# Compressive stress of islands locked to the substrate

## Statement

A hemispherical island of an isotropic solid, with surface stress $f$ and Poisson ratio $\nu$, slides freely on a rigid flat substrate until its radius reaches $R_0$. There it locks: its mean in-plane lattice strain keeps the value it had at $R_0$ while the island grows to a radius $R$. Under premises P1 to P5 below, the island then carries the in-plane **growth stress**

$$\Sigma(R)=-2f\beta\left(\frac{1}{R_0}-\frac{1}{R}\right),\qquad \beta=\frac{1-2\nu}{1-\nu}. \tag{1}$$

Tension is counted positive. The growth stress is the mean in-plane stress in excess of the Laplace stress $-2f/R$ of a sliding island of the same size, and it is the part that loads the substrate in its plane. The mean stresses in the interior of the island, normal and parallel to the substrate, are

$$\sigma_\perp=-\frac{2f}{R},\qquad \sigma_\parallel=-\frac{2f}{R}+\Sigma(R). \tag{2}$$

For $f>0$ the growth stress is compressive at every $R>R_0$. Its magnitude rises monotonically from zero, and it tends to the finite limit

$$\Sigma_\infty=-\frac{2f}{R_0}\,\frac{1-2\nu}{1-\nu}. \tag{3}$$

Under the further premises P6 and P7, an array of $N$ such islands per unit area exerts a force per unit width $F$ on a plate of thickness $h$ and biaxial modulus $M_s$, and bends it to a curvature $\kappa$:

$$F=-\frac{4\pi}{3}Nf\beta R^2\left(\frac{R}{R_0}-1\right),\qquad \kappa=\frac{6F}{M_s h^2}. \tag{4}$$

The curvature is positive when the coated face is concave.

## Premises and conventions

**P1. Geometry.** The island is a hemisphere of radius $R$ and volume $V=2\pi R^3/3$. Its base lies in the plane $z=0$, centred on the origin, and its curved surface, the dome, lies in $z>0$. It is in mechanical equilibrium without body forces, and its state is symmetric about the $z$ axis.

**P2. Elasticity.** The island is a homogeneous, isotropic, linearly elastic continuum with Young's modulus $E>0$ and $-1<\nu<1/2$. The strain is measured from the lattice of the stress-free bulk solid, so it is defined in newly added material as well as in old. Strains are small, and equilibrium is written for the undeformed shape. With summation over repeated indices, Hooke's law is

$$E\,\varepsilon_{ij}=(1+\nu)\,\sigma_{ij}-\nu\,\sigma_{kk}\,\delta_{ij}. \tag{5}$$

**P3. Surface stress.** The dome carries an isotropic surface stress $f$, a force per unit length that is independent of position, radius and strain. Positive $f$ means that the surface is in tension. The top of the substrate has the same surface stress where it is covered as where it is bare. That stress is counted with the substrate, and curvature is measured from the state before deposition.

**P4. Sliding stage.** The substrate is rigid, in the sense that its deformation does not enter the boundary conditions of the island. For $R\le R_0$ it keeps the base flat and exerts no tangential traction on it.

**P5. Locked stage.** For $R\ge R_0$ the substrate can exert tangential tractions, and the in-plane strain averaged over the island stays at its value at $R_0$. This condition applies to the whole volume, including the material added after locking.

**P6. Array.** The islands are identical and lie on a square grid, with a fixed number $N$ per unit area. They do not touch, so $2R<N^{-1/2}$, and each obeys P1 to P5.

**P7. Plate.** The bending of the substrate is computed afterwards, from the forces found with P4 and P5. The substrate is treated as a free, isotropic, linearly elastic thin plate with small deflection, in the limit where island radius and spacing are small compared with $h$.

Angle brackets denote averages over the island volume. By axial symmetry the $x$ and $y$ averages are equal, and we write

$$\sigma_\parallel=\langle\sigma_{xx}\rangle=\langle\sigma_{yy}\rangle,\qquad \sigma_\perp=\langle\sigma_{zz}\rangle,$$

with $\varepsilon_\parallel$ and $\varepsilon_\perp$ defined in the same way.

## Proof

### Step 1. The loads produced by the surface

Take a circular patch of the dome that subtends a half-angle $\psi$ at the centre. Its edge has length $2\pi R\sin\psi$. The surrounding surface pulls on this edge with a force $f$ per unit length, whose component along the axis of the patch is $f\sin\psi$, directed inward. The interior pushes outward with a pressure $p$ on the projected area $\pi R^2\sin^2\psi$. The balance

$$p\,\pi R^2\sin^2\psi=2\pi Rf\sin^2\psi$$

gives the Laplace pressure $p=2f/R$. A uniform $f$ has no gradient along the surface and so produces no tangential traction. With $n_i$ the outward unit normal, the boundary condition on the dome is

$$\sigma_{ik}n_k=-\frac{2f}{R}\,n_i. \tag{6}$$

The dome meets the substrate at a right angle. The line force at the rim is therefore normal to the substrate, which it pulls upward with a total force $2\pi Rf$.

### Step 2. The sliding island

Consider the uniform hydrostatic stress

$$\sigma_{ij}=-\frac{2f}{R}\,\delta_{ij}.$$

It has zero divergence, satisfies (6), and has no shear component on the base. It presses on the substrate with a force $\pi R^2(2f/R)=2\pi Rf$, which balances the pull of the rim. By (5) the strain is the same in all directions and equals

$$\varepsilon_s(R)=-\frac{1-2\nu}{E}\,\frac{2f}{R}. \tag{7}$$

A uniform dilatation leaves the base flat, so all the conditions of P4 are met. By the uniqueness theorem of linear elasticity, which applies because P2 makes the elastic energy positive definite, this is the state of the sliding island.

For $f>0$ the lattice of a sliding island is thus contracted, and it expands toward the bulk spacing as $R$ increases. At the moment of locking its strain is $\varepsilon_s(R_0)$.

### Step 3. The mean stress for any traction on the base

After locking, the stress need not be uniform, but its average follows from equilibrium. Since $\partial_k\sigma_{ik}=0$, we have $\partial_k(\sigma_{ik}x_j)=\sigma_{ij}$. The divergence theorem then gives

$$V\langle\sigma_{ij}\rangle=\oint\sigma_{ik}n_k\,x_j\,dA,$$

where the integral covers the dome and the base.

On the dome $x_j=Rn_j$, and by (6) the integrand is $-2f\,n_in_j$. With polar angle $\theta$ and azimuth $\varphi$,

$$\int n_z^2\,dA=2\pi R^2\int_0^{\pi/2}\cos^2\theta\,\sin\theta\,d\theta=\frac{2\pi R^2}{3},$$

$$\int n_x^2\,dA=R^2\int_0^{2\pi}\cos^2\varphi\,d\varphi\int_0^{\pi/2}\sin^3\theta\,d\theta=\frac{2\pi R^2}{3}.$$

The integral of $n_y^2$ has the same value, and the mixed terms vanish on integration over $\varphi$. The dome therefore contributes $-(4\pi/3)fR^2\delta_{ij}=-(2f/R)V\delta_{ij}$.

Let $T_i$ be the traction that the substrate exerts on the base. Adding its contribution and dividing by $V$ gives

$$\langle\sigma_{ij}\rangle=-\frac{2f}{R}\,\delta_{ij}+\frac{1}{V}\int_{\text{base}}T_i\,x_j\,dA. \tag{8}$$

For $i=j=z$ the integral vanishes, because $z=0$ on the base. Hence $\sigma_\perp=-2f/R$, however the traction is distributed. For $i=j=x$ we obtain

$$\Sigma\equiv\sigma_\parallel+\frac{2f}{R}=\frac{1}{V}\int_{\text{base}}T_x\,x\,dA. \tag{9}$$

This proves (2). It also shows that $V\Sigma$ is the first moment, or force dipole, of the tangential traction between island and substrate. A sliding island has $T_x=0$, so its growth stress is zero although its interior is under pressure.

The term $2f/R$ in (9) is the in-plane tension of the dome per unit island volume. Indeed, the $xx$ component of the surface stress is $f(1-n_x^2)$, and

$$\frac{1}{V}\int f\,(1-n_x^2)\,dA=\frac{f}{V}\left(2\pi R^2-\frac{2\pi R^2}{3}\right)=\frac{2f}{R}.$$

Thus $\Sigma$ is the net in-plane stress of interior and surface together.

### Step 4. The locking condition

Hooke's law is linear with constant coefficients, so it holds for the volume averages. The $xx$ component of (5) gives

$$E\,\varepsilon_\parallel=(1-\nu)\,\sigma_\parallel-\nu\,\sigma_\perp.$$

Inserting (2),

$$E\,\varepsilon_\parallel=(1-\nu)\,\Sigma-(1-2\nu)\,\frac{2f}{R}.$$

By (7) the last term, with its sign, is $E\varepsilon_s(R)$. Therefore

$$\Sigma=\frac{E}{1-\nu}\left[\varepsilon_\parallel-\varepsilon_s(R)\right]. \tag{10}$$

The growth stress is the biaxial modulus $E/(1-\nu)$ times the difference between the actual in-plane strain and the strain that the island would have if it could slide.

Premise P5 now sets $\varepsilon_\parallel=\varepsilon_s(R_0)$, so that

$$\Sigma=\frac{E}{1-\nu}\,\frac{1-2\nu}{E}\left(-\frac{2f}{R_0}+\frac{2f}{R}\right)=-2f\,\frac{1-2\nu}{1-\nu}\left(\frac{1}{R_0}-\frac{1}{R}\right).$$

This is (1). Young's modulus cancels, because the strain that is locked in varies as $1/E$ and the stress needed to hold it varies as $E$.

The $zz$ component of the averaged law, $E\varepsilon_\perp=\sigma_\perp-2\nu\sigma_\parallel$, gives the mean strain normal to the substrate:

$$\varepsilon_\perp=\varepsilon_s(R)-\frac{2\nu}{E}\,\Sigma. \tag{11}$$

### Step 5. Sign and limit

For $-1<\nu<1/2$ both $1-2\nu$ and $1-\nu$ are positive, so $\beta>0$. From (1),

$$\Sigma(R_0)=0,\qquad \frac{d\Sigma}{dR}=-\frac{2f\beta}{R^2}.$$

For $f>0$ the growth stress therefore falls monotonically from zero: the substrate prevents the expansion that the declining Laplace pressure would otherwise allow. As $R\to\infty$ for a single island, the term $1/R$ vanishes and (3) follows. The approach to the limit is

$$\Sigma=\Sigma_\infty\left(1-\frac{R_0}{R}\right), \tag{12}$$

so half the limiting stress is reached at $R=2R_0$. For $f<0$ the same formulas give a tensile growth stress.

The interior stress follows a different course. Combining (1) and (2),

$$\sigma_\parallel=\Sigma_\infty-\frac{\nu}{1-\nu}\,\frac{2f}{R}. \tag{13}$$

It starts at $-2f/R_0$ and tends to the same limit $\Sigma_\infty$. For $f>0$ and $0<\nu<1/2$, the interior becomes less compressed during growth while the growth stress becomes more compressive.

### Step 6. Force per unit width and curvature

Each island exerts the tangential traction $-T_x,\,-T_y$ on the substrate. Give the top of the substrate a virtual equibiaxial strain $\delta e$, with displacements $x\,\delta e$ and $y\,\delta e$. By (9) and axial symmetry, one island does the work $-2V\Sigma\,\delta e$, and the array does $-2NV\Sigma\,\delta e$ per unit area. A uniform membrane with tension $F$ per unit width does the work $-2F\,\delta e$ per unit area. The array is therefore equivalent to a membrane with

$$F=NV\Sigma=t\,\Sigma,\qquad t=\frac{2\pi}{3}NR^3, \tag{14}$$

where $t$ is the deposited volume per unit area. Inserting (1) gives the first part of (4).

The normal forces of an island, rim included, have zero resultant and, by symmetry, no tilting moment. They do work on the bending through the deflection $\kappa r^2/2$ at distance $r\le R$ from the island axis. The tangential forces act through a bending displacement of magnitude $\kappa hr/2$. The ratio of these displacements is at most $R/h$, so the normal forces drop out in the limit of P7.

Let $\zeta$ be the height above the midplane of the plate, and write the equibiaxial strain in the plate as $e-\kappa\zeta$. The elastic energy density is $M_s(e-\kappa\zeta)^2$. Integrating over the thickness and adding the potential of the membrane at $\zeta=h/2$ gives the energy per unit area

$$U=M_s\left(he^2+\frac{h^3\kappa^2}{12}\right)+2F\left(e-\frac{\kappa h}{2}\right).$$

The condition $\partial U/\partial\kappa=0$ reads $M_sh^3\kappa/6=Fh$. This is Stoney's relation, the second part of (4). A compressive growth stress makes the coated face convex.

At fixed $N$ we have $t\propto R^3$, and so $t\,dR/dt=R/3$. The slope of the force against deposited thickness is then

$$\frac{dF}{dt}=\Sigma+\frac{R}{3}\,\frac{d\Sigma}{dR}=\Sigma_\infty\left(1-\frac{2R_0}{3R}\right). \tag{15}$$

The force is continuous at locking, while its slope jumps from zero to $\Sigma_\infty/3$.

## Numerical illustration: silver islands on amorphous SiO₂

The compiled room-temperature elastic constants of silver, listed by Blaschke, are $C_{11}$ = 123.99 GPa, $C_{12}$ = 93.67 GPa and $C_{44}$ = 46.12 GPa. To meet P2, we represent the island by an isotropic solid with the bulk modulus of the cubic crystal,

$$B=\frac{C_{11}+2C_{12}}{3},$$

and with a shear modulus $G$ equal to the arithmetic mean of the Voigt and Reuss averages,

$$G_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad G_R=\frac{5(C_{11}-C_{12})\,C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

This gives $B$ = 104 GPa and $G$ = 29.6 GPa. The isotropic relations

$$E=\frac{9BG}{3B+G},\qquad \nu=\frac{3B-2G}{2(3B+G)}$$

then give $E$ = 81.0 GPa, $\nu$ = 0.370 and $\beta$ = 0.413.

The remaining parameters are assumed: a surface stress $f$ = 1 N/m, a locking radius $R_0$ = 2 nm, and an island density $N$ = 1.0 × 10¹¹ cm⁻². The oxide substrate is a plate of thickness $h$ = 0.1 mm with an assumed biaxial modulus $M_s$ = 90 GPa. The results below rest on these assumptions and are those of the model.

At locking, the Laplace pressure is 1 GPa and the strain (7) is −0.321 %. The limiting growth stress (3) is $\Sigma_\infty$ = -413 MPa. Equations (1), (2) and (14) give the following values during growth.

| $R$ (nm) | $\sigma_\perp$ (MPa) | $\sigma_\parallel$ (MPa) | $\Sigma$ (MPa) | $F$ (N/m) |
|---|---|---|---|---|
| 2 | -1000 | -1000 | 0 | 0 |
| 4 | -500 | -706 | -206 | −0.0277 |
| 6 | -333 | -609 | -275 | −0.125 |
| 10 | -200 | -530 | -330 | −0.692 |

At $R$ = 10 nm the island diameter is smaller than the grid spacing of 31.6 nm, as P6 requires, and the deposited thickness is $t$ = 2.09 nm. A sliding island of this size would have a strain of −0.0642 %. The locked island keeps its in-plane strain of −0.321 %, and by (11) it is stretched normal to the substrate by 0.237 %.

Its growth stress has reached 80 % of the limit, and the slope (15) is -358 MPa. By (4) the plate has a curvature $\kappa$ = −0.00461 m⁻¹, which corresponds to a radius of curvature of 217 m with the silver-coated face convex.

How does the compression of a locked island change as it grows? The plot shows the growth stress (1) and the interior stresses (2) against $R>R_0$ for the silver island, with $f$ = 1 N/m, $R_0$ = 2 nm and $\nu$ = 0.370 held fixed. The normal stress $\sigma_\perp$ relaxes toward zero with the Laplace pressure, while $\Sigma$ grows more compressive and $\sigma_\parallel$ less so, the two approaching the same limit $\Sigma_\infty$ = -413 MPa from opposite sides.

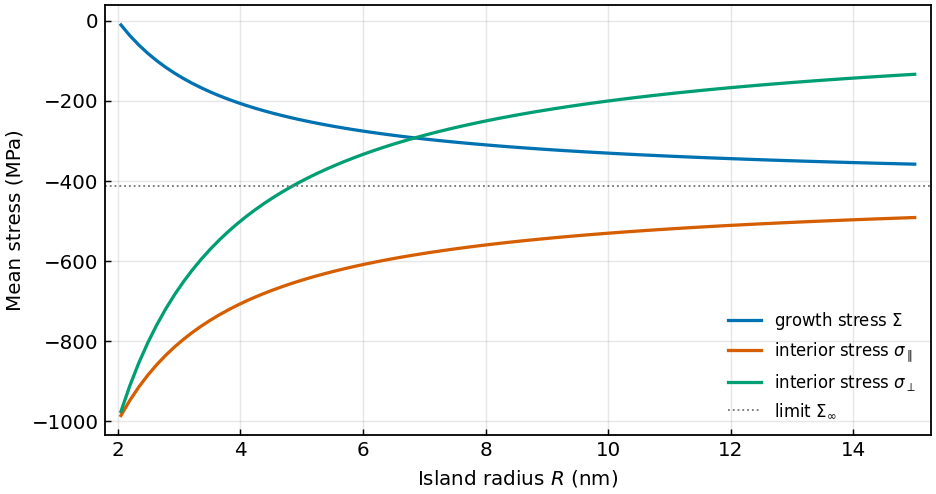

